# The clean limit in the Brandt–Pesch–Tewordt density of states

The Brandt–Pesch–Tewordt (BPT) density of states of a vortex lattice assumes an infinite mean free path $\ell$. We derive it with the impurity self-energies in place, locate the step that uses $\ell=\infty$, and find the term of first order in $1/\ell$ in the Sommerfeld coefficient $\gamma(B)$.

## 1. Premises

1. The superconductor is quasiclassical and weakly coupled, with isotropic $s$-wave pairing and no Zeeman term. Its gap at $T=0$, $B=0$ is $\Delta_0$.
2. The induction $B$ is uniform and along $z$. The Fermi surface is symmetric under inversion and under rotation about $z$. The Fermi velocity $\mathbf v$ has a part $v_\perp$ across the field, with azimuth $\varphi$.
3. The pair potential is $\Delta\,\psi(\mathbf r)$, where $\psi$ is a $z$-independent Abrikosov lattice in the lowest Landau level and $\overline{|\psi|^2}=1$.
4. The normal Green function $g$ is replaced by its average over a lattice cell.
5. There is no impurity scattering.

An overbar is the cell average. Angle brackets are the Fermi-surface average, weighted with the normal density of states $N_0$. Units are SI, $e>0$, and the Matsubara frequency $\omega>0$ is an energy.

Premises 1–4 are kept throughout. Premise 5 is replaced by isotropic, nonmagnetic Born scattering with lifetime $\tau$, and $\Gamma=\hbar/2\tau$. With $\mathbf D=\nabla+2ie\mathbf A/\hbar$, the Eilenberger equations are

$$
(2\tilde\omega+\hbar\mathbf v\cdot\mathbf D)f=2g\tilde\Psi,\qquad
(2\tilde\omega-\hbar\mathbf v\cdot\mathbf D^*)f^\dagger=2g\tilde\Psi^*, \tag{1}
$$

$$
\tilde\omega=\omega+\Gamma\langle g\rangle,\qquad \tilde\Psi=\Delta\psi+\Gamma\langle f\rangle . \tag{2}
$$

Under premise 4 the normalisation reads $g^2+\overline{ff^\dagger}=1$.

For $T\to0$ the quasiparticle entropy gives $\gamma=\pi^2k_B^2N(0)/3$, with both spins counted in the density of states $N$. Relative to the normal-state value $\gamma_n$,

$$
n\equiv\frac{\gamma}{\gamma_n}=\frac{N(0)}{N_0}=\langle g(\omega\to0^+)\rangle .
$$

## 2. The lattice average

Define the magnetic length and an energy for motion across the field:

$$
\Lambda=\sqrt{\frac{\hbar}{2eB}},\qquad \varepsilon=\frac{\hbar v_\perp}{2\Lambda}.
$$

The transverse components of $\mathbf D$ obey $[D_1,D_2]=i/\Lambda^2$. Hence $a=\Lambda(D_1-iD_2)/\sqrt2$ satisfies $[a,a^\dagger]=1$, and premise 3 says $a\psi=0$. On functions independent of $z$,

$$
\hbar\mathbf v\cdot\mathbf D=\sqrt2\,\varepsilon\,(\mathrm e^{i\varphi}a-\mathrm e^{-i\varphi}a^\dagger).
$$

So $U(t)=\exp(-t\hbar\mathbf v\cdot\mathbf D)$ is a unitary displacement operator. In terms of the orthonormal Landau states $\psi_m=(a^\dagger)^m\psi/\sqrt{m!}$,

$$
U(t)\psi=\mathrm e^{-\varepsilon^2t^2}\sum_{m\ge0}\frac{(\sqrt2\,\varepsilon t\,\mathrm e^{-i\varphi})^m}{\sqrt{m!}}\,\psi_m . \tag{3}
$$

Try $\tilde\Psi=\tilde\Delta\psi$ with $\tilde\Delta$ real. Since $g$ is constant in space, (1) is solved by

$$
f=2g\tilde\Delta\int_0^\infty\!\mathrm dt\,\mathrm e^{-2\tilde\omega t}\,U(t)\psi,\qquad
f^\dagger=2g\tilde\Delta\int_0^\infty\!\mathrm dt\,\mathrm e^{-2\tilde\omega t}\,[U(-t)\psi]^* .
$$

Put $\tilde x=\tilde\omega/\varepsilon$ and $\tilde y=\tilde\Delta/\varepsilon$, and define

$$
h(x)=2\int_0^\infty\!\mathrm ds\,\mathrm e^{-s^2-2xs}=\sqrt\pi\,\mathrm e^{x^2}\operatorname{erfc}x,\qquad p(x)=-h'(x)=2-2xh(x).
$$

By (3), the component of $f$ along $\psi$ is

$$
f_0=\overline{\psi^*f}=g\,\tilde y\,h(\tilde x).
$$

In $\overline{ff^\dagger}$ the two displacements combine into $U(t+t')$. The double integral reduces to a single one over the sum of the two arguments:

$$
\overline{ff^\dagger}=4g^2\tilde\Delta^2\int_0^\infty\!\mathrm dt\;t\,\mathrm e^{-2\tilde\omega t-\varepsilon^2t^2}=g^2\tilde y^2p(\tilde x).
$$

The normalisation then fixes $g$, which does not depend on $\varphi$. The average over $\varphi$ removes every term with $m\ge1$ in (3), so $\langle f\rangle=\langle f_0\rangle\psi$ and the trial form of $\tilde\Psi$ solves (2). The closed system is

$$
g=\big[1+\tilde y^2p(\tilde x)\big]^{-1/2},\qquad
\tilde\omega=\omega+\Gamma\langle g\rangle,\qquad
\tilde\Delta=\Delta+\Gamma\langle g\,\tilde y\,h(\tilde x)\rangle . \tag{4}
$$

## 3. Where the clean limit enters

Premise 5 has not been used so far. It sets $\Gamma=0$ in (4), so that $\tilde x\to x=\omega/\varepsilon$ and $\tilde y\to y=\Delta/\varepsilon$. With $W(u)=\mathrm e^{-u^2}\operatorname{erfc}(-iu)$ one has $p(x)=-i\sqrt\pi\,W'(ix)$, and the BPT result follows:

$$
g=\left[1-i\sqrt\pi\left(\frac{2\Lambda\Delta}{\hbar v_\perp}\right)^2W'\!\left(\frac{2i\omega\Lambda}{\hbar v_\perp}\right)\right]^{-1/2}. \tag{5}
$$

Since $p(0)=2$, the clean value of $n$ is

$$
n_0=\left\langle\left[1+\frac{8\Lambda^2\Delta^2}{\hbar^2v_\perp^2}\right]^{-1/2}\right\rangle . \tag{6}
$$

Every direction with $v_\perp>0$ contributes states at zero energy. For motion along the field $x\to\infty$ and $p\to1/x^2$, so $g\to\omega/\sqrt{\omega^2+\Delta^2}$, the BCS form with gap $\Delta$.

Restoring $\Gamma$ changes (6) in three ways:

- **Broadening.** At $\omega=0$ the frequency in (4) is $\tilde\omega=\Gamma n$, not zero.
- **Pair self-energy.** The amplitude in (4) is $\tilde\Delta>\Delta$.
- **Gap shift.** The gap equation gives a different $\Delta$ at the same $B$.

## 4. First order at fixed $\Delta$

To first order in $\Gamma$, the self-energies in (4) are evaluated with the clean functions. Let $R=\sqrt{\varepsilon^2+2\Delta^2}$. At $\omega=0$ the clean values are $g=\varepsilon/R$ and $f_0=\sqrt\pi\,\Delta/R$, so

$$
\tilde\omega=\Gamma\Big\langle\frac{\varepsilon}{R}\Big\rangle,\qquad
\frac{\tilde\Delta-\Delta}{\Delta}=\sqrt\pi\,\Gamma\Big\langle\frac1R\Big\rangle .
$$

From $p(x)=2-2\sqrt\pi\,x+O(x^2)$, the responses of $g$ at that point are

$$
\frac{\partial g}{\partial\tilde\omega}=\frac{\sqrt\pi\,\Delta^2}{R^3},\qquad
\Delta\frac{\partial g}{\partial\tilde\Delta}=-\frac{2\Delta^2\varepsilon}{R^3}.
$$

Multiply each response by its shift and average:

$$
\delta n\big|_\Delta=\sqrt\pi\,\Gamma\Delta^2\left[\Big\langle\frac{\varepsilon}{R}\Big\rangle\Big\langle\frac1{R^3}\Big\rangle-2\Big\langle\frac1R\Big\rangle\Big\langle\frac{\varepsilon}{R^3}\Big\rangle\right]. \tag{7}
$$

The first term is the broadening, which adds states. The second is the pair self-energy, which removes them.

From here on take a cylindrical Fermi surface with its axis along $B$. Then $v_\perp=v$ for every state, the averages drop out, and $n_0=(1+2y^2)^{-1/2}$. With $\ell=v\tau$ the expansion parameter is

$$
\eta=\frac{\Gamma}{\varepsilon}=\frac{\Lambda}{\ell}.
$$

Equation (7) becomes

$$
\delta n\big|_\Delta=(1-2)\,\sqrt\pi\,\eta\,y^2n_0^4=-\sqrt\pi\,\eta\,y^2n_0^4 . \tag{8}
$$

The pair self-energy outweighs the broadening by a factor of 2. Inserting $\omega\to\omega+\Gamma\langle g\rangle$ in (5) without changing $\Delta$ would therefore give (8) with the wrong sign.

For the cylinder, (4) at $\omega=0$ also reduces to one equation valid to all orders in $\eta$. There $g=n$ and $\tilde x=\eta n$, and eliminating $\tilde y$ gives

$$
y=\big[1-\eta n\,h(\eta n)\big]\sqrt{\frac{n^{-2}-1}{p(\eta n)}} . \tag{9}
$$

## 5. The gap shift

At $T=0$ the gap equation is $\Delta=\lambda\int_0^{\omega_c}f_0\,\mathrm d\omega$, with coupling constant $\lambda$ and a cutoff $\omega_c\gg\Delta_0,\varepsilon,\Gamma$. The clean zero-field solution gives $1/\lambda=\ln(2\omega_c/\Delta_0)$. Hence

$$
\int_0^{\omega_c/\varepsilon}\!\mathrm dx\;\frac{\tilde y}{y}\,g(\tilde x,\tilde y)\,h(\tilde x)=\ln\frac{2\omega_c}{\Delta_0}. \tag{10}
$$

Insert $\tilde x=x+\eta g$ and $\tilde y=y(1+\eta gh)$, where $g$ and $h$ now denote the clean functions of $x$ and $y$. The integrand becomes $gh+\eta K$, with

$$
K=g^2h^2+g\,\partial_x(gh)+y\,gh\,\partial_y(gh).
$$

Use $\partial_xg=\tfrac12y^2g^3h''$, $\partial_yg=-yg^3p$ and $g^{-2}=1+y^2p$:

$$
K=g^4\left[h^2-p+y^2\left(\tfrac12hh''-p^2\right)\right].
$$

In zero field $h$ is replaced by $1/x$, and $K$ vanishes. Thus $\Delta_0$ is unshifted, which is Anderson's theorem to this order. In a field, $h=1/x-1/(2x^3)+\dots$ gives $K\to1/(2x^4)$ at large $x$, so the integral of $K$ needs no cutoff.

The cutoff is removed from the clean term with

$$
\int_0^Xh\,\mathrm dx=\int_0^\infty\frac{\mathrm ds}{s}\,\mathrm e^{-s^2}\big(1-\mathrm e^{-2Xs}\big)\;\to\;\ln2X+\frac{\gamma_{\rm E}}2\qquad(X\to\infty),
$$

where $\gamma_{\rm E}$ is Euler's constant. For $y=0$ and $\eta=0$, (10) then gives the clean upper critical field:

$$
\varepsilon_c=\Delta_0\,\mathrm e^{\gamma_{\rm E}/2},\qquad B_{c2}^0=\frac{2\,\mathrm e^{\gamma_{\rm E}}\Delta_0^2}{e\hbar v^2}.
$$

Let $b=B/B_{c2}^0=(\varepsilon/\varepsilon_c)^2$. Let $\Lambda_c$ be the magnetic length at $B_{c2}^0$ and $\eta_c=\Lambda_c/\ell$, so that $\eta=\eta_c/\sqrt b$. Define

$$
M(y)=\int_0^\infty(1-g)\,h\,\mathrm dx,\qquad J(y)=\int_0^\infty K\,\mathrm dx,\qquad C(y)=\int_0^\infty g^3p\,h\,\mathrm dx .
$$

To first order in $\eta$, (10) is

$$
\tfrac12\ln b=-M(y)+\eta\,J(y). \tag{11}
$$

Because $\mathrm dM/\mathrm d(y^2)=C/2>0$, the clean relation $b=\mathrm e^{-2M(y)}$ is monotonic, and $y$ can label the field. At fixed $B$, (11) gives

$$
\delta(y^2)=\frac{2\eta J}{C}. \tag{12}
$$

At $y=0$ the integrals are elementary. First, $C(0)=\tfrac12h(0)^2=\pi/2$ and $\int_0^\infty p\,\mathrm dx=\sqrt\pi$. Next, in polar coordinates,

$$
\int_0^\infty h^2\,\mathrm dx=2\int_0^\infty\!\!\int_0^\infty\frac{\mathrm e^{-s^2-s'^2}}{s+s'}\,\mathrm ds\,\mathrm ds'=\sqrt{2\pi}\,\ln(1+\sqrt2).
$$

Setting $y=0$ in (11) gives the shift of the upper critical field:

$$
\frac{\delta B_{c2}}{B_{c2}^0}=2J_0\,\eta_c,\qquad J_0=J(0)=\sqrt\pi\left[\sqrt2\,\ln(1+\sqrt2)-1\right]. \tag{13}
$$

Numerically $J_0$ = 0.437, so scattering raises $B_{c2}$.

## 6. The first correction to $\gamma$

Add the gap shift (12) to (8), using $\partial n_0/\partial(y^2)=-n_0^3$. Relative to the clean coefficient $\gamma_0=n_0\gamma_n$,

$$
\boxed{\;\frac{\delta\gamma}{\gamma_0}\bigg|_B=-\frac{\Lambda}{\ell}\,n_0^2\left[\sqrt\pi\,y^2n_0+\frac{2J(y)}{C(y)}\right]\;} \tag{14}
$$

As $b\to1$ this tends to $-4J_0\eta_c/\pi$. The limit is nonzero because at $B_{c2}^0$ the sample with scattering is still superconducting.

To isolate the change of shape of $\gamma(B)$, compare the two samples at equal $B/B_{c2}$, each with its own critical field. By (13), the left side of (11) then rises by $J_0\eta_c=J_0\eta\sqrt b$. This replaces $J$ by $J-J_0\sqrt b$ in (12):

$$
\frac{\delta\gamma}{\gamma_0}\bigg|_{B/B_{c2}}=-\frac{\Lambda}{\ell}\,n_0^2\left[\sqrt\pi\,y^2n_0+\frac{2\,(J-J_0\sqrt b)}{C}\right]. \tag{15}
$$

This correction vanishes at $b=1$.

Equations (14) and (15) rest on premises 1–4, isotropic Born scattering, a cylindrical Fermi surface along the field, $T\to0$ and $\eta\ll1$. The last condition restricts the field to $\eta_c^2\ll b\le1$.

## 7. Size of the correction

For the field dependence of the Sommerfeld coefficient of YNi₂B₂C we substitute the cylinder model, with the assumed parameters $\Delta_0$ = 2.5 meV, $v$ = 100 km/s and $\ell$ = 100 nm. All numbers below belong to this model, not to the compound.

The parameters give $B_{c2}^0$ = 3.38 T, $\Lambda_c$ = 9.86 nm and $\eta_c$ = 0.0986. By (13), scattering raises $B_{c2}$ by 8.6 %.

The clean solution and the integrals at four fields are:

| $y$ | $b$ | $B$ (T) | $\gamma_0/\gamma_n$ | $\eta$ | $J$ | $C$ |
|---|---|---|---|---|---|---|
| 0.25 | 0.911 | 3.08 | 0.943 | 0.103 | 0.367 | 1.42 |
| 0.5 | 0.719 | 2.43 | 0.816 | 0.116 | 0.235 | 1.12 |
| 0.75 | 0.534 | 1.80 | 0.686 | 0.135 | 0.130 | 0.826 |
| 1 | 0.392 | 1.33 | 0.577 | 0.158 | 0.0653 | 0.608 |

The contributions to $\delta\gamma/\gamma_0$, in per cent, are:

| $b$ | Broadening | Pair self-energy | Gap shift | Sum at fixed $B$, (14) | At fixed $B/B_{c2}$, (15) |
|---|---|---|---|---|---|
| 0.911 | 0.96 | -1.92 | -4.74 | -5.70 | -0.32 |
| 0.719 | 2.81 | -5.61 | -3.26 | -6.07 | -0.93 |
| 0.534 | 4.35 | -8.69 | -1.99 | -6.34 | -1.43 |
| 0.392 | 5.38 | -10.75 | -1.13 | -6.50 | -1.78 |

The last row has the largest $\eta$. There, solving (9) to all orders at fixed $\Delta$ gives a change of -5.00 %, against -5.38 % from the first-order formula (8).

The parameter $\eta$ is varied in the figure, which shows the relative change of $\gamma$ at fixed $\Delta$ for $y$ = 1, with the last row marked at $\eta$ = 0.158. Broadening alone would raise $\gamma$, but the pair self-energy term is twice as large and negative, so their sum (8) lowers it. The solution of (9) follows (8) at small $\eta$ and gives a smaller reduction than (8) as $\eta$ grows.

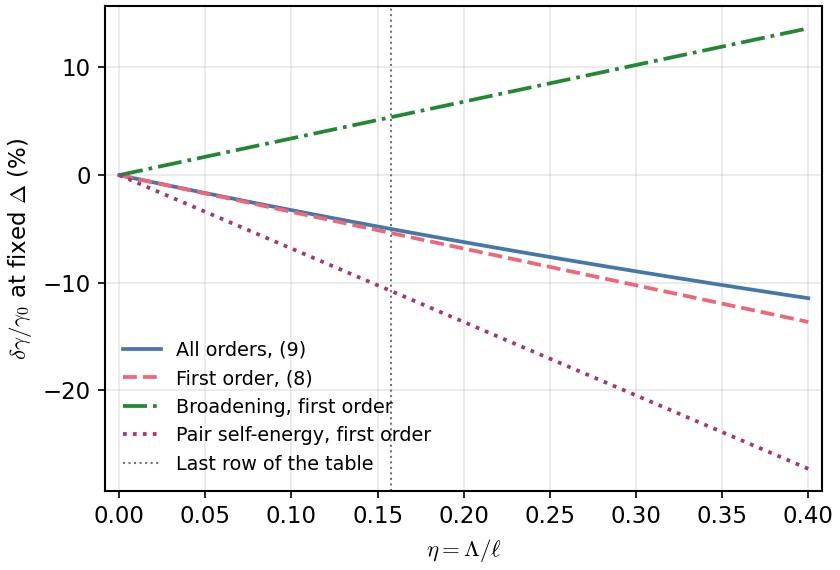

Consequences for the model:

- Scattering lowers $\gamma$ at all four fields, by between 5.7 % and 6.5 %.
- At the highest field the gap shift exceeds the net self-energy term (8). At the lowest field the order is reversed.
- At each field more than half of the reduction comes from the rise of $B_{c2}$. Plotted against $B/B_{c2}$, the four points fall below the clean curve by at most 1.8 %.
- The correction scales as $1/\ell$. Keeping (14) below 1 % at all four fields requires $\ell$ above 650 nm.